# One good step or two hindered ones

Silicon atoms land evenly on an antimony-covered Si(111) terrace at 500 K. Each diffuses until it reaches a step or is buried by exchanging places with an antimony atom. In this continuum model for a small dose, burial is permanent and the barriers are rough assumed values. They give a diffusion length $\lambda = 6.2$ nm. Either one step absorbs perfectly and the other reflects, or both absorb behind an extra 0.1 eV barrier.

**1. Start at the upper left of panel (a), with the shapes.** The magenta curve leaves 1 with almost no slope, while the dashed one descends nearly straight from the start. Loss on a narrow terrace is the exchange rate times the time spent wandering. With one perfect step, that time is set by diffusion and grows as $L^2$. With two hindered steps, it is set by repeated attempts to attach and grows as $L$. The single good step therefore wins on narrow terraces.

**2. Go to the right edge and divide the two heights.** The hindered pair now leads by a factor of about 1.3. On a wide terrace, a perfect step collects the equivalent of a strip of width $\lambda$. The barrier cuts the hop rate into a step tenfold, yet the strip shrinks only to 4.2 nm, because an atom near the edge can try many times before it exchanges. Two such strips make 8.4 nm against 6.2 nm, so the lead tends towards 1.34 as the terrace widens.

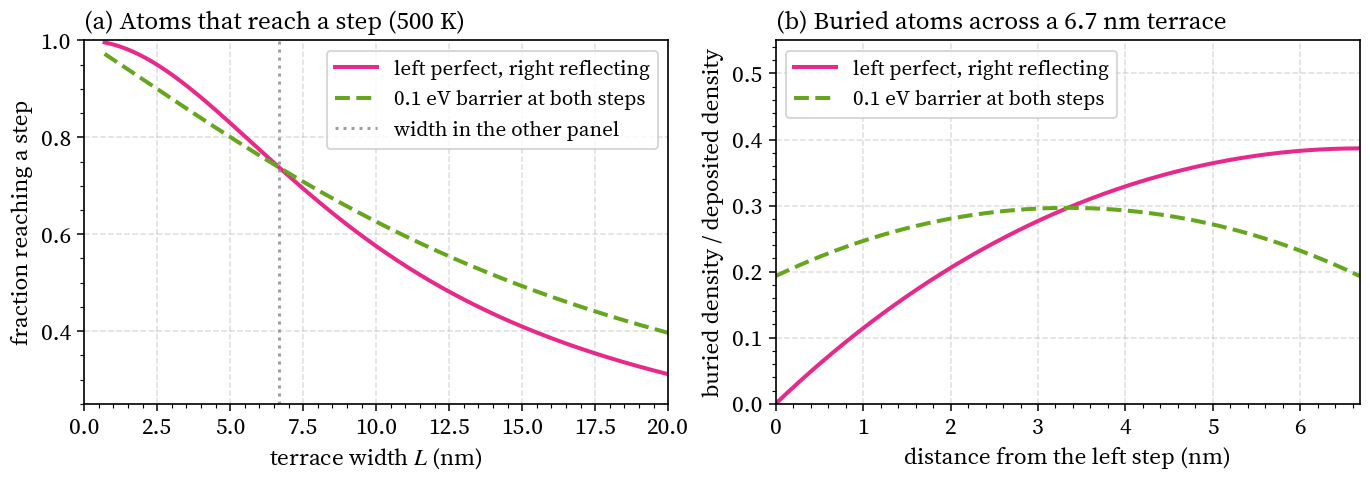

**3. Follow the dotted line to the crossing, then move to panel (b).** At this width both options bury the same share of the deposit, so the two curves in (b) enclose equal areas. Their distributions differ: magenta climbs all the way to the reflecting step, where its slope vanishes because no net current passes. The dashed curve is symmetric, and even at the steps it stays well above zero, since atoms waiting to attach can still exchange.

**4. Halve the magenta height at the right edge.** The result is the dashed height at either edge. This holds across the whole terrace: the dashed curve is the average of the magenta curve and its left–right mirror image. Both the average and the dashed curve obey the same linear diffusion equation and are symmetric, which leaves only one free amplitude, and equal areas fix it. Hence the curves must also meet exactly at mid-terrace.

**5. Use that meeting point to choose between equal totals.** Left of it, the single perfect step leaves fewer buried atoms, and next to that step almost none. Right of it, the hindered pair does better, and its highest density is also lower. For a clean strip beside one step, take the perfect absorber; for a more even buried layer, take the two barriers.